Mirror curvature and the chirp-reduction factor

An extended cavity divides the linewidth of a laser by F², where F is fixed by the slopes of the mirror's phase and reflectivity at the lasing frequency. This uses the assumption that the logarithm of the mirror's reflectivity is linear over the whole frequency excursion of the laser. Below, that assumption is located in the derivation, dropped for slow excursions, and the resulting correction is evaluated for a model laser with an InP gain section and a Si3N4 Vernier double-ring mirror.

Conventions and premises

Fields vary as exp(+iωt). Seen from the gain section, the extended mirror has the reflectivity r(ω) = |r| exp(−iφ), so that dφ/dω is its group delay. The gain section has length La, group index n and round-trip time τ0 = 2nLa/c. Its other facet has a constant reflectivity. The net power gain per length is g, which gives an amplitude factor exp(gLa) per round trip.

Carriers that raise the gain by δg lower the round-trip phase delay by αLaδg. This defines the linewidth enhancement factor α, taken as constant. At fixed carrier density the gain is taken as independent of frequency, and one longitudinal mode oscillates. A prime denotes a derivative with respect to ω.

Where linearity enters

Write the field as exp[iω0t + iθ(t) + ρ(t)], with phase fluctuation θ and logarithmic amplitude fluctuation ρ. Its instantaneous complex frequency offset is s = dθ/dt − i dρ/dt. If s changes little within the mirror's response time, the mirror multiplies the field by r(ω0 + s). The assumption enters in the next line:

ln r(ω0 + s) ≈ ln r(ω0) + s [(ln|r|)′ − iφ′].

The gain section adds −iτ0s and the carrier term (1 + iα)Laδg. Let fr + ifi be the spontaneous-emission noise per round trip, relative to the field. In a steady state the logarithm of the round-trip factor vanishes up to a multiple of 2πi, so the fluctuations obey

real part: (ln|r|)′ dθ/dt − (τ0 + φ′) dρ/dt + Laδg + fr = 0,
imaginary part: −(τ0 + φ′) dθ/dt − (ln|r|)′ dρ/dt + αLaδg + fi = 0.

Subtract α times the first equation from the second. The carrier term cancels. Gain saturation keeps ρ bounded, so the average of dρ/dt over a time T tends to zero as T grows. What remains for the slow phase motion is

dθ/dt = (fi − αfr)/(τ0F),
F = 1 + φ′/τ0 + (α/τ0)(ln|r|)′.

For white noise the variance of θ grows as 2πΔν T, where Δν is the full linewidth at half maximum. Hence

Δν = Δν0/F²,

where Δν0 is the linewidth that the same noise fr, fi would produce with F = 1. For a lossless passive path of optical length Lp without dispersion, φ′ = 2Lp/c and (ln|r|)′ = 0. Then 1/F² = [nLa/(nLa + Lp)]².

The first correction

Now let a slow disturbance, such as a drift of the gain-section index, shift the laser. Let σ be the angular-frequency shift that this disturbance would cause with F = 1, and δ the shift that it does cause. The disturbance is slow enough for the laser to pass through a sequence of steady states. The gain condition requires

Laδg = −[ln|r(ω0 + δ)| − ln|r(ω0)|].

Inserting this in the phase condition gives, without any expansion of the mirror response,

τ0δ + φ(ω0 + δ) − φ(ω0) + α[ln|r(ω0 + δ)| − ln|r(ω0)|] = τ0σ.

The derivative of the left side with respect to δ is τ0F(ω0 + δ). To second order the equation therefore reads

Fδ + F′δ²/2 = σ,

with F and F′ taken at ω0. Solving by iteration gives

δ = (σ/F)(1 − ε/2), ε = F′σ/F².

The linewidth follows from small noise about the shifted steady state, so its reduction factor contains F(ω0 + δ) ≈ F + F′σ/F. To first order in σ,

Δν/Δν0 = (1/F²)(1 − 2ε).

Here Δν0 refers to the noise at the shifted state. The relative correction to the linewidth ratio is thus four times the relative correction to the chirp. One factor of two comes from the square in 1/F². The other arises because the chirp averages the slope over the excursion, whereas the linewidth takes the slope at its end.

The double-ring mirror

The mirror is modelled as a loop in which light crosses each of two rings once. The rings share one resonance ωr and have equal Lorentzian drop responses, each proportional to 1/(1 + iy), with y = (ω − ωr)/κ. Here κ is the half width at half maximum of one ring's power response, in angular frequency. The waveguides outside the rings add the one-way optical length Lp without dispersion. Apart from constants,

φ = 2ωLp/c + 2 arctan y, ln|r| = −ln(1 + y²).

With b = 1 + Lp/(nLa) and q = 2/(κτ0), the reduction factor becomes

F(y) = b + q(1 − αy)/(1 + y²).

At the reflection peak, y = 0, the reflectivity slope vanishes and F = b + q. The derivative of F does not vanish there:

F′ = −αq/κ.

It comes entirely from the curvature of ln|r|, multiplied by α. The curvature parameter is

ε = −αq(σ/κ)/(b + q)².

An upward frequency shift makes ε negative. It moves the laser to the short-wavelength side of the peak, lowers F and raises the linewidth ratio. A downward shift does the opposite.

Since 1/κ = qτ0/2, the same result can be written as

|ε| = (α|σ|τ0/2)[q/(b + q)]².

Narrower rings increase q and bring |ε| closer to α|σ|τ0/2, but never above it. The bound contains the gain section and the disturbance, but not the ring width.

Size in the model laser

All parameters of the model are assumed:

gain-section length La = 1 mm
group index n = 3.6
linewidth enhancement factor α = 4
ring half width κ/2π = 2 GHz
optical length outside the rings Lp = 9 mm
slow disturbance |σ|/2π = 0.5 GHz

They give τ0 = 24.0 ps, b = 3.50 and q = 6.63. At the reflection peak F = 10.1, so the linear theory predicts a linewidth ratio Δν/Δν0 of 0.00975 and a frequency shift of 49.4 MHz in magnitude.

The curvature parameter has the magnitude |ε| = 0.0646. The first correction therefore changes the chirp by 3.23 % and the linewidth ratio by 12.9 %. For comparison, the steady-state equation can be solved with the full ring response:

Upward disturbance: shift 51.1 MHz; linewidth ratio divided by its value at the peak, 1.15. First-order value of the latter: 1.13.

Downward disturbance: shift −47.9 MHz; linewidth ratio divided by its value at the peak, 0.886. First-order value of the latter: 0.871.

The correction also sets a tolerance. If the linewidth ratio may change by a fraction η, the first-order result requires

|σ| ≤ ηF²/(2|F′|).

For η = 0.05, the model permits a disturbance |σ|/2π of 0.193 GHz.

The full equation also contains an end point that the linear theory lacks. On the short-wavelength side F falls to zero at

yc = {αq − √[α²q² − 4b(b + q)]}/(2b),

which is 0.404 for the model. There the slope of σ with respect to δ vanishes, so σ has reached a maximum on this branch. For an upward disturbance above σ/2π = 3.91 GHz, the steady state that started at the reflection peak no longer exists. The disturbance used above lies below this value.

An operating point without the first-order term

The first-order correction disappears where F′ = 0. Differentiating F(y) gives αy² − 2y − α = 0. The root on the long-wavelength side is

yb = (1 − S)/α, S = √(1 + α²).

There F has its maximum,

Fb = b + q(1 + S)/2,

and its curvature is d²F/dy² = −q(1 + S)²/(2S). With F′ = 0, the shift to lowest order is δ = σ/Fb, and F changes by half this curvature times (δ/κ)². The linewidth ratio becomes

Δν/Δν0 = (1/Fb²){1 + q(1 + S)²(σ/κ)²/(2S Fb³)}.

The correction is now quadratic in σ, and to this order disturbances of either sign raise the linewidth ratio.

In the model yb = −0.781 and Fb = 20.5. The same disturbance changes the linewidth ratio by 0.0154 %, which is smaller than the first-order change at the reflection peak by a factor of 842. The mirror's power reflectivity at this point is 0.386 times its peak value, and the gain must make up the difference: gLa rises by ln(1 + yb²) = 0.476.

The linewidth ratio Δν/Δν0, divided by its value at σ = 0, is plotted against the slow disturbance σ/2π for both operating points, with La = 1 mm, n = 3.6, α = 4, κ/2π = 2 GHz and Lp = 9 mm held fixed. At the reflection peak the full result rises for upward disturbances and falls for downward ones, and it bends above the first-order line on both sides. At the maximum of F the curve stays almost level.

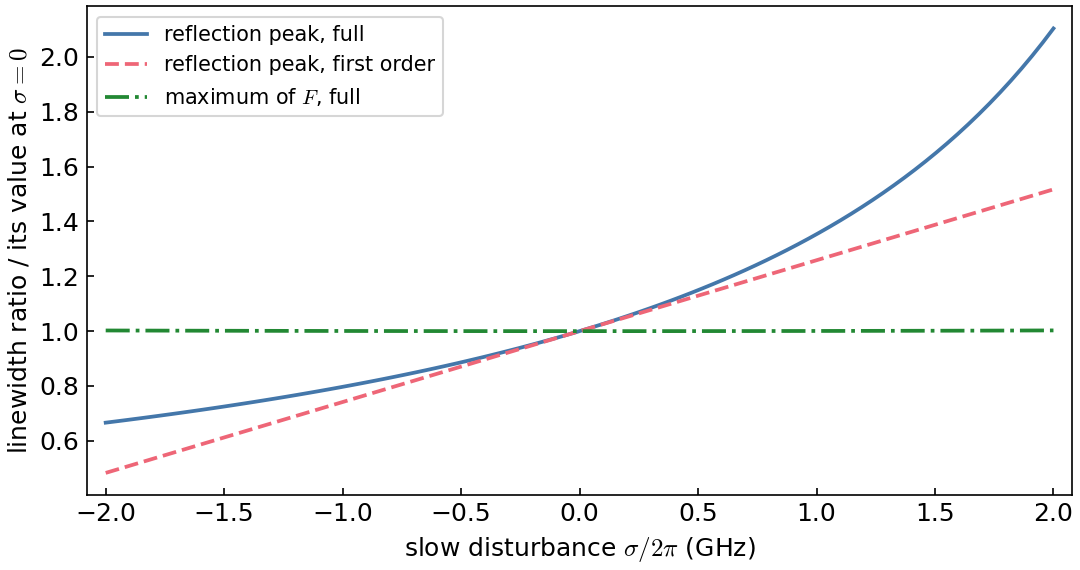

The assumption of a linear mirror response thus has different consequences at the two operating points. At the reflection peak, α turns the curvature of ln|r| into a correction linear in the disturbance. At the maximum of F, the phase and reflectivity contributions to F′ cancel, and the correction starts at second order. Both results hold for slow disturbances, a single mode, constant α, spectrally flat gain and two aligned Lorentzian rings.